**Student:** My semiconductor melt is undercooled by 200 K. I want to change one thing at a time and say which way the driving force for crystallization moves, and how far. Can't I just scale it with the undercooling?

**Lecturer:** Let's test that. First the conventions. At constant pressure, in a one-component system, let $\Delta$ mean liquid minus crystal, per mole:

$$\Delta G=G_l-G_c,\qquad \Delta C_p=C_{p,l}-C_{p,c}.$$

A positive $\Delta G$ favours the crystal. The undercooling is $\Delta T=T_m-T$, and $\Delta H_f>0$ is the enthalpy of fusion at the melting point $T_m$.

We need parameters too. I take a model melt with assumed values $T_m=$ 1200 K, $\Delta H_f=$ 36 kJ/mol and a constant $\Delta C_p=$ 6 J/(mol K). The numbers we get belong to this model and not to a particular semiconductor.

**Student:** Where does the heat capacity come in? I would have written $\Delta H_f\,\Delta T/T_m$ and stopped.

**Lecturer:** That is the Turnbull form, and it follows if $\Delta H$ and $\Delta S$ keep their melting-point values. With a constant $\Delta C_p$ they change on cooling. Integrating $\Delta C_p$ and $\Delta C_p/T$ from $T$ to $T_m$ gives

$$\Delta H(T)=\Delta H_f-\Delta C_p\,\Delta T,\qquad \Delta S(T)=\Delta S_f-\Delta C_p\ln\frac{T_m}{T}.$$

Since $\Delta G=0$ at $T_m$, $\Delta S_f=\Delta H_f/T_m$. Then $\Delta G=\Delta H-T\Delta S$ becomes

$$\Delta G=\frac{\Delta H_f\,\Delta T}{T_m}-\Delta C_p\,B,\qquad B=\Delta T-T\ln\frac{T_m}{T}.$$

At $T=$ 1000 K the Turnbull term is 6000 J/mol and $B$ is 17.7 K. The starting value is therefore $\Delta G=$ 5894 J/mol.

### Change 1: more undercooling

**Student:** Now I cool further, to $\Delta T=$ 250 K. The driving force grows in proportion, surely?

**Lecturer:** Reason from the slope. At fixed $T_m$,

$$\frac{d\Delta G}{d\Delta T}=\Delta S(T),\qquad \frac{d^2\Delta G}{d\Delta T^2}=-\frac{\Delta C_p}{T}.$$

What signs do you read off?

**Student:** The entropy difference is positive here, so $\Delta G$ rises. The second derivative is negative, so the curve bends down. It starts from zero at $\Delta T=0$, so it must rise by less than proportion.

**Lecturer:** And the size can be bracketed before we evaluate the full formula. Over the extra 50 K, $\Delta S$ falls from 28.91 to 28.60 J/(mol K). Multiplying each end value by the extra undercooling puts the rise between 1430 and 1445 J/mol.

**Student:** The full formula gives 7332 J/mol, a rise of 1438 J/mol. That lies inside the bracket. Proportional scaling would have given 7367 J/mol, which is too high.

### Change 2: a larger enthalpy of fusion

**Student:** Back to 200 K. I raise $\Delta H_f$ by 10 %, which is 3600 J/mol. Crystallization releases that much more heat, so why shouldn't $\Delta G$ gain all of it?

**Lecturer:** What did you hold fixed?

**Student:** The melting point, the temperature and $\Delta C_p$.

**Lecturer:** With $T_m$ fixed, $\Delta S_f=\Delta H_f/T_m$ has to rise as well. The added enthalpy $\delta H$ brings an entropy cost $T\,\delta H/T_m$. What remains is

$$\delta(\Delta G)=\delta H\left(1-\frac{T}{T_m}\right)=\delta H\,\frac{\Delta T}{T_m}.$$

So the sign is positive, but the gain is the fraction $\Delta T/T_m=$ 0.167 of the added enthalpy.

**Student:** That makes 600 J/mol. Relative to the starting $\Delta G$ it is 10.2 %, slightly more than the percentage I put in. Did we lose something?

**Lecturer:** No. Your change scales the Turnbull term and leaves the subtraction $\Delta C_pB$ as it was. For $\Delta C_p>0$ the difference of the two therefore grows by a larger percentage than the first term.

### Change 3: a different heat-capacity difference

**Student:** Next I double $\Delta C_p$. A liquid with a higher heat capacity stores more heat, so I'd expect a stronger driving force.

**Lecturer:** Follow the liquid downward from $T_m$. A larger $\Delta C_p$ makes both $\Delta H$ and $\Delta S$ fall faster on cooling. These have opposite effects on $\Delta G$, and $B$ tells you which wins. For $x>1$, $\ln x<x-1$. Put $x=T_m/T$.

**Student:** Then $T\ln(T_m/T)<T_m-T=\Delta T$, so $B$ is positive. The enthalpy loss wins, and $\Delta G$ goes down. My sign was wrong. How large is the drop?

**Lecturer:** Expand in $u=\Delta T/T_m$, with $0<u<1$:

$$\frac{B}{T_m}=u+(1-u)\ln(1-u)=\frac{u^2}{2}+\frac{u^3}{6}+\dots$$

The linear terms cancel. That is why the correction starts at second order in the undercooling. The leading term predicts a drop of

$$\Delta C_p\,\frac{\Delta T^2}{2T_m}=100\ \text{J/mol}.$$

The later terms are positive too, so the full drop must be somewhat larger.

**Student:** The full expression gives 106 J/mol, and $\Delta G$ falls to 5788 J/mol. What if I reverse the sign of $\Delta C_p$ instead of doubling it?

**Lecturer:** The formula is linear in $\Delta C_p$. Going from $+\Delta C_p$ to $-\Delta C_p$ removes the subtraction and then adds the same amount.

**Student:** So $\Delta G$ rises by $2\Delta C_pB=$ 212 J/mol, to 6106 J/mol. It ends above the Turnbull value.

### Change 4: heat-capacity difference equal to the entropy of fusion

**Student:** I have also seen a formula without $\Delta C_p$ that still isn't Turnbull's. Did someone neglect the heat capacity there?

**Lecturer:** It was given a value, $\Delta C_p=\Delta S_f$. In our model that means raising it from 6 to 30 J/(mol K). Predict the response first.

**Student:** It goes down, by $(\Delta S_f-\Delta C_p)B$. Your two-term expansion of $B$ gives a drop of 422 J/mol.

**Lecturer:** Now insert $\Delta C_p=\Delta H_f/T_m$ in the full expression. The terms in $\Delta T$ cancel:

$$\Delta G=\frac{\Delta H_f\,T}{T_m}\ln\frac{T_m}{T}.$$

This gives 5470 J/mol, a drop of 424 J/mol. Replacing the logarithm by $2\Delta T/(T_m+T)$ yields the Thompson–Spaepen form

$$\Delta G_{TS}=\frac{2\Delta H_f\,T\,\Delta T}{T_m(T_m+T)}.$$

**Student:** You swapped a logarithm for a fraction. How do I know which way that shifts the answer?

**Lecturer:** Set $y=\Delta T/(T_m+T)$. Then $T_m/T=(1+y)/(1-y)$, and

$$\ln\frac{T_m}{T}=2\left(y+\frac{y^3}{3}+\frac{y^5}{5}+\dots\right).$$

The fraction keeps the first term. All omitted terms are positive, so the replacement lowers $\Delta G$. The first omitted term predicts a shift of $\tfrac23\Delta S_f\,T\,y^3=$ 15.0 J/mol.

**Student:** The fraction gives 5455 J/mol, which is 15.1 J/mol below the logarithmic form. The direction and the size agree.

### Change 5: cooling much further

**Student:** Then at least one rule survives: colder means a larger driving force?

**Lecturer:** Look at the slope again. It is $\Delta S(T)$, and for $\Delta C_p>0$ that falls on cooling. Within the constant-$\Delta C_p$ model it reaches zero at

$$T^*=T_m\exp\left(-\frac{\Delta S_f}{\Delta C_p}\right).$$

Above $T^*$, cooling raises $\Delta G$. Below it, cooling lowers $\Delta G$.

**Student:** So a larger $\Delta C_p$ should move the turning point up in temperature. With the starting value I get $T^*=$ 8.09 K. With $\Delta C_p=\Delta S_f$ it is $T_m/e=$ 441 K.

**Lecturer:** Both lie below the temperatures in your first change, so its positive sign stands in either case.

Compare the driving force for three heat-capacity differences: zero, which is the Turnbull form, the starting 6 J/(mol K), and $\Delta S_f$. They are plotted against the undercooling, with $T_m=$ 1200 K and $\Delta H_f=$ 36 kJ/mol held fixed. The curves leave zero together and separate on cooling, and only the one for $\Delta C_p=\Delta S_f$ turns over in this range, at $\Delta T=$ 759 K.

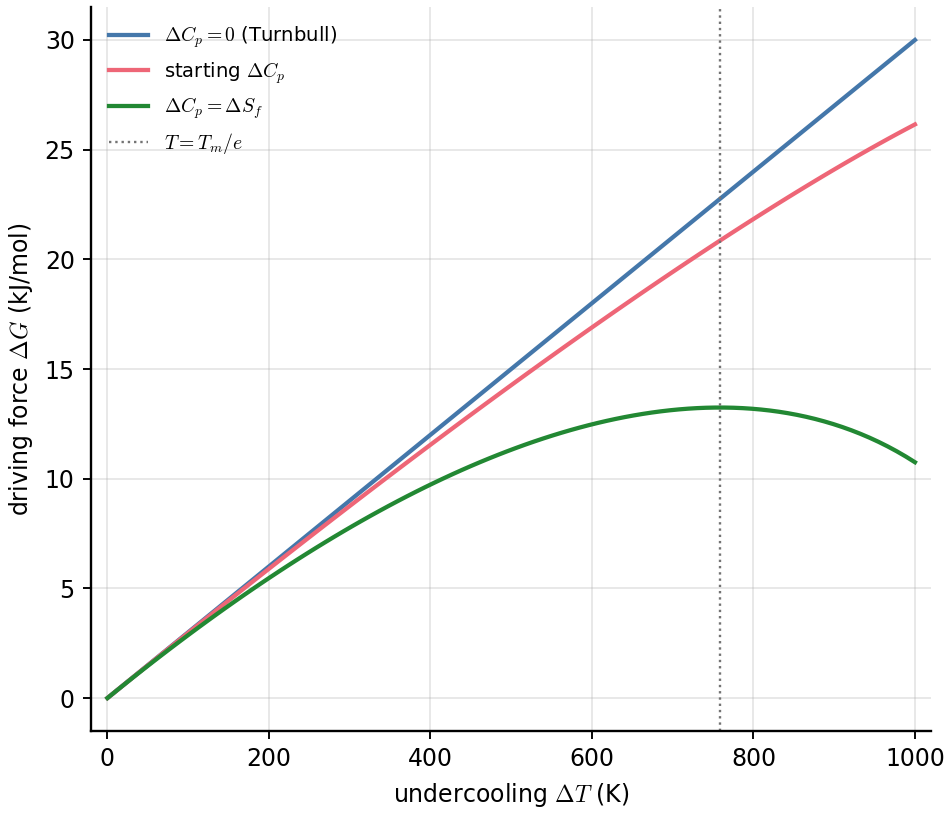

### Change 6: feeding the crystal from vapour

**Student:** Suppose the crystal grows from vapour at the same temperature. Do I need a new theory?

**Lecturer:** The same difference of chemical potentials will do. Take an ideal monatomic vapour at pressure $p$ and an incompressible crystal with volume $v$ per atom, also at $p$. Let $p_e$ be the pressure at which the two coexist across a flat interface at this temperature, and let $S=p/p_e$. Starting from their common value at $p_e$, the vapour's chemical potential rises by $kT\ln S$ and the crystal's by $v(p-p_e)$. Hence

$$\Delta\mu=\mu_v-\mu_c=kT\ln S-v(p-p_e).$$

**Student:** What should I use for $S$?

**Lecturer:** Start with the vapour that coexists with your undercooled melt at pressure $p$, and take the melt parameters to hold at that pressure. Vapour and melt then have equal chemical potentials, so $N_A\Delta\mu=\Delta G$. For the crystal I assume $p_e=$ 10⁻⁴ Pa and a molar volume $V=N_Av=$ 14 cm³/mol. Solving the equation gives $S=$ 2.03. The volume term is 1.4 × 10⁻⁹ J/mol.

**Student:** Now I quadruple the vapour pressure. Four times the driving force?

**Lecturer:** Subtract before you answer. Quadrupling $p$ changes the molar driving force by

$$N_A\,\delta(\Delta\mu)=RT\ln4-3Vp.$$

The logarithm turns a factor in pressure into an added amount. With the volume term dropped, the driving force is multiplied by $1+\ln4/\ln S$.

**Student:** Here that amount is 11.5 kJ/mol, and the driving force grows by a factor of 2.96. So it rises, but by less than a factor of four.

**Lecturer:** For a smaller starting $S$, still above 1, the factor would be larger. It passes four when $0<\ln S<\tfrac13\ln4$, because the same amount is then added to a smaller starting value.

**Student:** Let me collect the changes, each made from the same starting state:

| Change | Predicted change in J/mol | Calculated change in J/mol |
|---|---|---|
| $\Delta T$ raised to 250 K | +1430 to +1445 | +1438 |
| $\Delta H_f$ raised by 10 % | +600 | +600 |
| $\Delta C_p$ doubled | −100, leading term | −106 |
| $\Delta C_p$ reversed in sign | +200, leading term | +212 |
| $\Delta C_p$ set to $\Delta S_f$ | −422, two terms | −424 |

**Lecturer:** The first row changes both the Turnbull term and $B$. The second changes only the Turnbull term, which is first order in $\Delta T/T_m$. The last three act through $B$, which begins at second order. 